\paragraph{The statement and its conventions.}
Set $\hbar=c=1$ and $\alpha=e^2/4\pi$. Momenta are measured in units of the electron mass $m$ and lengths in units of $1/m$. The nucleus is a static spherical charge $Ze$ with a non-negative density, a mean square radius $r^2$ and a form factor $G(k)=1-k^2r^2/6+\dots$; the distance from its centre is $R$. The nuclear mass enters through the reduced mass $m_r$ in the Schr\"odinger density of the state $(n,l)$,
\begin{equation}
|\psi(0)|^2=\frac{(m_rZ\alpha)^3}{\pi n^3}\,\delta_{l0},
\end{equation}
and recoil in the scattering amplitudes is left out. The potential energy of the electron is $V(k)=-4\pi Z\alpha\,G(k)/k^2$. The slope of $G$ adds to it the constant $(2\pi/3)Z\alpha r^2$, which is a contact potential in coordinate space and raises an S level by
\begin{equation}
E_0=\frac{2\pi}{3}Z\alpha\,r^2|\psi(0)|^2=\frac23\,\frac{(Z\alpha)^4m_r^3r^2}{n^3}\,\delta_{l0}.
\end{equation}
For $Z\alpha\ll1$ and $mr\ll1$ the one-loop correction to this shift is
\begin{equation}\label{eq:result}
\Delta E=\alpha\,(Z\alpha)\,C\,E_0
=\frac23\,\frac{\alpha(Z\alpha)^5m_r^3r^2}{n^3}\,(4\ln2-5)\,\delta_{l0}.
\end{equation}
We obtain $C$ from a model with one pole for the nucleus and one mode for the radiative insertion, and then add up the modes with the weights of quantum electrodynamics.

\paragraph{Where the fifth power of $Z\alpha$ comes from.}
The premise is the scattering approximation: the exchanged momenta are large compared with the atomic momentum $Z\alpha$. The external electron is then at rest and on its mass shell, and the level shift is $|\psi(0)|^2$ times the forward amplitude. Between two Coulomb vertices the electron has energy $1$ and momentum $\mathbf k$. The free Dirac Hamiltonian $H$ obeys $H^2=1+k^2$, and a normalised rest spinor $u$ gives $u^\dagger Hu=1$. Hence
\begin{equation}
u^\dagger\frac{1}{1-H}\,u=\frac{u^\dagger(1+H)u}{1-(1+k^2)}=-\frac{2}{k^2},
\end{equation}
and two-photon exchange is represented by the skeleton expression
\begin{equation}\label{eq:skeleton}
|\psi(0)|^2\int\frac{d^3k}{(2\pi)^3}\,V(k)^2\Bigl(-\frac{2}{k^2}\Bigr)
=-\frac{16(Z\alpha)^5m_r^3}{\pi n^3}\,\delta_{l0}\int_0^\infty\frac{G(k)^2}{k^4}\,dk .
\end{equation}
Three powers of $Z\alpha$ come from the wave function and two from the vertices. The integral diverges at small $k$, so the insertions and subtractions are made in its integrand.

Define $L(k)$ by the rule that the one-loop insertions multiply this integrand by $1+(\alpha/\pi)k^2L(k)$. Take the term of order $\alpha$, subtract the same term for a point nucleus, and divide by $\alpha(Z\alpha)E_0$. For an S state this leaves
\begin{equation}\label{eq:CG}
C_G=\frac{24}{\pi^2r^2}\int_0^\infty L(k)\,\frac{1-G(k)^2}{k^2}\,dk .
\end{equation}
The insertion and the subtraction each supply a factor $k^2$, and together they cancel the $1/k^4$. The coefficient $C$ is the limit of $C_G$ for $mr\to0$.

\paragraph{The smallest model: one pole and one mode.}
Take
\begin{equation}
G(k)=\frac{\Lambda^2}{\Lambda^2+k^2},\qquad L(k)=\frac{w}{k^2+q^2}.
\end{equation}
The first function belongs to the normalised density $\Lambda^2e^{-\Lambda R}/4\pi R$, which has $r^2=6/\Lambda^2$. The second is the propagator of a single mode of mass $q\gg Z\alpha$. Its weight $w$ is a coefficient in an amplitude and may have either sign. We need
\begin{align}
\frac{1-G^2}{k^2}&=\frac{1}{\Lambda^2+k^2}+\frac{\Lambda^2}{(\Lambda^2+k^2)^2},\\
\int_0^\infty\frac{dk}{(k^2+\Lambda^2)(k^2+q^2)}&=\frac{\pi}{2\Lambda q(\Lambda+q)} .
\end{align}
The integral with the squared denominator follows by applying $-\partial/\partial\Lambda^2$ to the second line. The two terms add up to $\pi(4\Lambda+3q)/[4\Lambda q(\Lambda+q)^2]$, and Eq.~\eqref{eq:CG} becomes
\begin{equation}\label{eq:mode}
C_G=\frac{4w}{\pi q}\,S\Bigl(\frac q\Lambda\Bigr),\qquad
S(x)=\frac{4+3x}{4(1+x)^2}=1-\frac54x+\dots
\end{equation}
Since $1-S=x(5+4x)/[4(1+x)^2]$, we have $0<S<1$ for $x>0$. When the nucleus is much smaller than the range $1/q$ of the mode, $S\to1$ and
\begin{equation}\label{eq:onemode}
C=\frac{4w}{\pi q}.
\end{equation}
The model thus has the form of Eq.~\eqref{eq:result}: the same powers of $\alpha$, $Z\alpha$, $r$ and $n$, and the same restriction to S states. The radiative physics enters through the single number $w/q$.

\paragraph{The mode acts twice.}
Equation~\eqref{eq:onemode} can be recovered in coordinate space. Put $m_r=1$ and let the mode modify the photon propagator, so that each of the two photons carries half of $L$. The Coulomb potential then acquires the Yukawa term
\begin{equation}
\delta V(R)=-\frac{\alpha(Z\alpha)w}{2\pi}\,\frac{e^{-qR}}{R}.
\end{equation}

First, $\delta V$ changes the density at the nucleus. Well inside the Bohr radius the change of $\chi=R\psi$ obeys $\delta\chi''=2R\,\delta V\,\psi(0)$. To leading order in $Z\alpha/q$ the slope $\delta\chi'$ vanishes beyond the range of $\delta V$. Integration gives $\delta\psi(0)=\delta\chi'(0)=-2\psi(0)\int_0^\infty R\,\delta V\,dR$, so $E_0$ changes by $-4E_0\int_0^\infty R\,\delta V\,dR$.

Second, the nuclear charge smears $\delta V$ itself and adds $(r^2/6)\nabla^2\delta V$ to the potential. This term has zero volume integral, so a constant electron density gives no shift. The cusp of an S state, $|\psi|^2=|\psi(0)|^2(1-2Z\alpha R+\dots)$, has $\nabla^2|\psi|^2=-4Z\alpha|\psi(0)|^2/R$ at leading order, and two integrations by parts give
\begin{equation}
\frac{r^2}{6}\int\delta V\,\nabla^2|\psi|^2\,d^3R=-4E_0\int_0^\infty R\,\delta V\,dR .
\end{equation}
The two effects are equal. Each is $\alpha(Z\alpha)E_0\,2w/\pi q$, and their sum reproduces Eq.~\eqref{eq:onemode}. In the two-photon diagram they correspond to placing the slope and the mode on different photons or on the same photon.

\paragraph{The weights supplied by quantum electrodynamics.}
The one-loop insertions are superpositions of such modes,
\begin{equation}\label{eq:spectral}
L(k)=\int_0^\infty\frac{2q\,\rho(q)}{k^2+q^2}\,dq,\qquad \rho=\rho_v+\rho_e .
\end{equation}
Let $\theta$ be $1$ above the pair threshold $q=2$ and $0$ below it, and write
\begin{equation}
\beta=\sqrt{1-4/q^2},\qquad A(q)=\arctan q-\theta\arccos\frac2q .
\end{equation}
Vacuum polarisation by an electron loop gives the Uehling density, doubled for the two photons:
\begin{equation}
\rho_v=\theta\,\frac{2\beta}{3q^2}\Bigl(1+\frac{2}{q^2}\Bigr).
\end{equation}
The electron line receives a self-energy between the two vertices, a correction to each vertex, and a photon spanning both. Their sum, renormalised on the mass shell and taken for forward scattering at rest, has the density
\begin{equation}\label{eq:rhoe}
\rho_e=\frac{1-qA}{8}+\frac{A}{2q}+\frac{2(A-q)}{q^3}-\frac{1}{8(1+q^2)}
+\frac{\theta\beta-1}{2}+\frac{\theta}{q^2\beta}+\frac{3\theta\beta}{2q^2}.
\end{equation}
These two one-loop densities are quoted as the input of the calculation.

At small $q$ we have $A=q-q^3/3+\dots$, so $\rho_e(0)=-2/3$. At large $q$ we have $A=1/q+5/(3q^3)+\dots$, so $\rho_e\to-1/(3q^2)$, while $\rho_v\to2/(3q^2)$. The singularity of $\rho_e$ at $q=2$ is an inverse square root. Both densities are therefore absolutely integrable, and the integrals over $k$ and $q$ may be interchanged. With $w=2q\rho\,dq$ in Eq.~\eqref{eq:mode},
\begin{equation}\label{eq:sum}
C_G=\frac8\pi\int_0^\infty\rho(q)\,S\Bigl(\frac q\Lambda\Bigr)dq
\;\longrightarrow\; C=\frac8\pi\int_0^\infty\rho(q)\,dq\qquad(\Lambda\to\infty).
\end{equation}

\paragraph{The origin of $3/4$.}
Above threshold put $q=2/\sin\varphi$ with $0<\varphi<\pi/2$. Then $\beta=\cos\varphi$ and $2\,dq/(q^2\beta)=-d\varphi$, which gives
\begin{equation}
C_v=\frac{8}{3\pi}\int_0^{\pi/2}\cos^2\varphi\,\Bigl(1+\frac12\sin^2\varphi\Bigr)d\varphi
=\frac{8}{3\pi}\Bigl(\frac\pi4+\frac{\pi}{32}\Bigr)=\frac34 .
\end{equation}

\paragraph{The origin of $4\ln2-23/4$.}
The seven terms of Eq.~\eqref{eq:rhoe} are grouped so that each is integrable. The first three are integrated by parts, using the continuity of $A$ and $A'=1/(1+q^2)-2\theta/(q^2\beta)$. With an upper limit $Q\to\infty$ where needed,
\begin{align}
\int_0^Q(1-qA)\,dq&=Q-\frac{Q^2A(Q)}{2}+\frac{Q-\arctan Q}{2}-\sqrt{Q^2-4}\;\to\;-\frac\pi4,\\
\int_0^\infty\frac Aq\,dq&=-\int_0^\infty A'\ln q\,dq=\int_0^{\pi/2}\ln\frac{2}{\sin\varphi}\,d\varphi=\pi\ln2,\\
\int_0^\infty\frac{A-q}{q^3}\,dq&=\frac12\int_0^\infty\frac{A'-1}{q^2}\,dq=-\frac12\Bigl(\frac\pi2+\frac{\pi}{16}\Bigr)=-\frac{9\pi}{32}.
\end{align}
In the second line the integral of $\ln q/(1+q^2)$ drops out, because it changes sign under $q\to1/q$. The fourth term needs $\int_0^\infty dq/(1+q^2)=\pi/2$, and the last three need
\begin{align}
\int_0^Q(\theta\beta-1)\,dq&=\sqrt{Q^2-4}-2\arccos\frac2Q-Q\;\to\;-\pi,\\
\int_2^\infty\frac{dq}{q^2\beta}&=\frac\pi4,\qquad\int_2^\infty\frac{\beta}{q^2}\,dq=\frac\pi8 .
\end{align}
Multiplying by the coefficients in Eq.~\eqref{eq:rhoe} and by $8/\pi$, in the same order, we find
\begin{equation}
C_e=-\frac14+4\ln2-\frac92-\frac12-4+2+\frac32=4\ln2-\frac{23}{4}.
\end{equation}
Thus $C=C_e+C_v=4\ln2-5$. By Eq.~\eqref{eq:onemode}, a single mode reproduces this value if its weight is fixed to be
\begin{equation}\label{eq:weight}
w=\frac{\pi q}{4}\,(4\ln2-5).
\end{equation}

\paragraph{A check on the quoted densities.}
The same input determines the point-nucleus shift of order $\alpha(Z\alpha)^5$. Put $G=1$ in Eq.~\eqref{eq:skeleton}, make the insertion, and remove from $L$ the constant and the logarithm that survive at $k\to0$. Cut off at $k\sim Z\alpha$, those two terms belong to the order $\alpha(Z\alpha)^4$. The remainder of $L$ is $-2k^2\int_0^\infty dq\,[\rho(q)-\rho(0)]/[q(q^2+k^2)]$. Its $k$ integral gives the shift $B\,\alpha(Z\alpha)^5m_r^3\delta_{l0}/n^3$ with
\begin{equation}
B=\frac{16}{\pi}\int_0^\infty\frac{\rho(q)-\rho(0)}{q^2}\,dq,\qquad
B_e=\frac{139}{32}-2\ln2,\qquad B_v=\frac{5}{48}.
\end{equation}
These are the known self-energy and vacuum-polarisation coefficients of the Lamb shift at this order.

\paragraph{Why one slope suffices for a general nucleus.}
For a non-negative density, $G$ is the average of $\sin(kR)/kR$. It follows that $|G|\le1$ and $1-G\le k^2r^2/6$, and therefore
\begin{equation}
0\le\frac{1-G^2}{k^2r^2}\le\frac{2(1-G)}{k^2r^2}\le\frac13 .
\end{equation}
If the nucleus shrinks at fixed shape, the first ratio tends to $1/3$ at each $k$; this is the slope $1/6$ counted once for each photon. Equation~\eqref{eq:spectral} gives $\int_0^\infty|L|\,dk\le\pi\int_0^\infty|\rho|\,dq<\infty$. Dominated convergence in Eq.~\eqref{eq:CG} then yields
\begin{equation}
C=\frac{8}{\pi^2}\int_0^\infty L(k)\,dk=\frac8\pi\int_0^\infty\rho(q)\,dq,
\end{equation}
which is the limit found for the one-pole nucleus.

Because $\rho(0)=-2/3$, the function $L$ behaves as $\frac23\ln k^2$ at small $k$. Momenta below $Z\alpha$ contribute a part of order $Z\alpha\ln(Z\alpha)$ to this integral, which vanishes for $Z\alpha\to0$, as the scattering approximation requires. Equation~\eqref{eq:result} therefore holds for any static, spherical, non-negative charge density with finite $r^2$, at one loop, with the leading order in $Z\alpha$ taken first and then the leading order in $mr$.

\paragraph{Numbers for hydrogen 1S.}
Take $Z=1$, $n=1$ and the proton mass, so that $m_r/m=0.999456$. Give the model nucleus an assumed radius $r=0.8$~fm, and give the single mode an assumed mass $q=2$, the pair threshold. The energies below belong to this model. Then $\Lambda=1182$ and $E_0/h=1.001$~MHz, with $h$ the Planck constant, and Eq.~\eqref{eq:weight} gives $w=-3.499$. The values of $C_G$ for the one-pole nucleus follow from Eq.~\eqref{eq:sum} by quadrature in the first three rows and from Eq.~\eqref{eq:mode} in the last.

\begin{center}
\begin{tabular}{lrrrr}
\hline
 & \multicolumn{2}{c}{slope of $G$} & \multicolumn{2}{c}{one-pole $G$}\\
 & $C$ & $\Delta E/h$ (Hz) & $C_G$ & $\Delta E/h$ (Hz)\\
\hline
electron line & $-2.9774$ & $-158.7$ & $-2.9699$ & $-158.3$\\
vacuum polarisation & $0.7500$ & $40.0$ & $0.7392$ & $39.4$\\
sum & $-2.2274$ & $-118.7$ & $-2.2308$ & $-118.9$\\
single mode & $-2.2274$ & $-118.7$ & $-2.2227$ & $-118.5$\\
\hline
\end{tabular}
\end{center}

The electron line outweighs vacuum polarisation. According to Eq.~\eqref{eq:result} their sum lowers the 1S level and reduces the size shift by $119$ parts per million, a fraction independent of $r$.

The single mode matches $C$ by the choice of its weight, but it departs from that limit in the opposite direction to the full spectrum. For the mode, Eq.~\eqref{eq:mode} gives $C_G-C\simeq-(5q/4\Lambda)\,C$, which is positive. For the full spectrum, the tail $\rho\to1/(3q^2)$ multiplies $1-S\simeq5q/4\Lambda$ over the range $1\ll q\ll\Lambda$ in Eq.~\eqref{eq:sum}, so that
\begin{equation}
C_G-C=-\frac{10}{3\pi}\,\frac{\ln\Lambda}{\Lambda}+O\Bigl(\frac1\Lambda\Bigr).
\end{equation}
At the assumed radius $|C_G|$ lies $0.21$ percent below $|C|$ for the single mode and $0.15$ percent above it for the full spectrum. Both differences vanish for $mr\to0$, leaving the coefficient $4\ln2-5$.

The plot below shows $C_G$ for the one-pole nucleus against $\Lambda=\sqrt6/r$, for the full spectrum and for the single mode with $q=2$ and $w=-3.499$ held fixed. As the nucleus shrinks, the single mode approaches $C$ from above and the full spectrum approaches it from below. The vertical line marks $\Lambda=1182$, which corresponds to the assumed radius of $0.8$~fm.

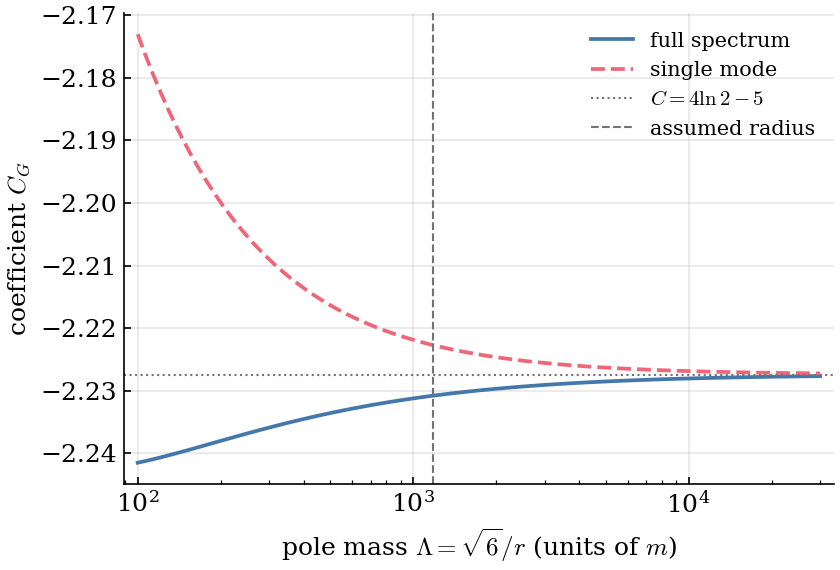

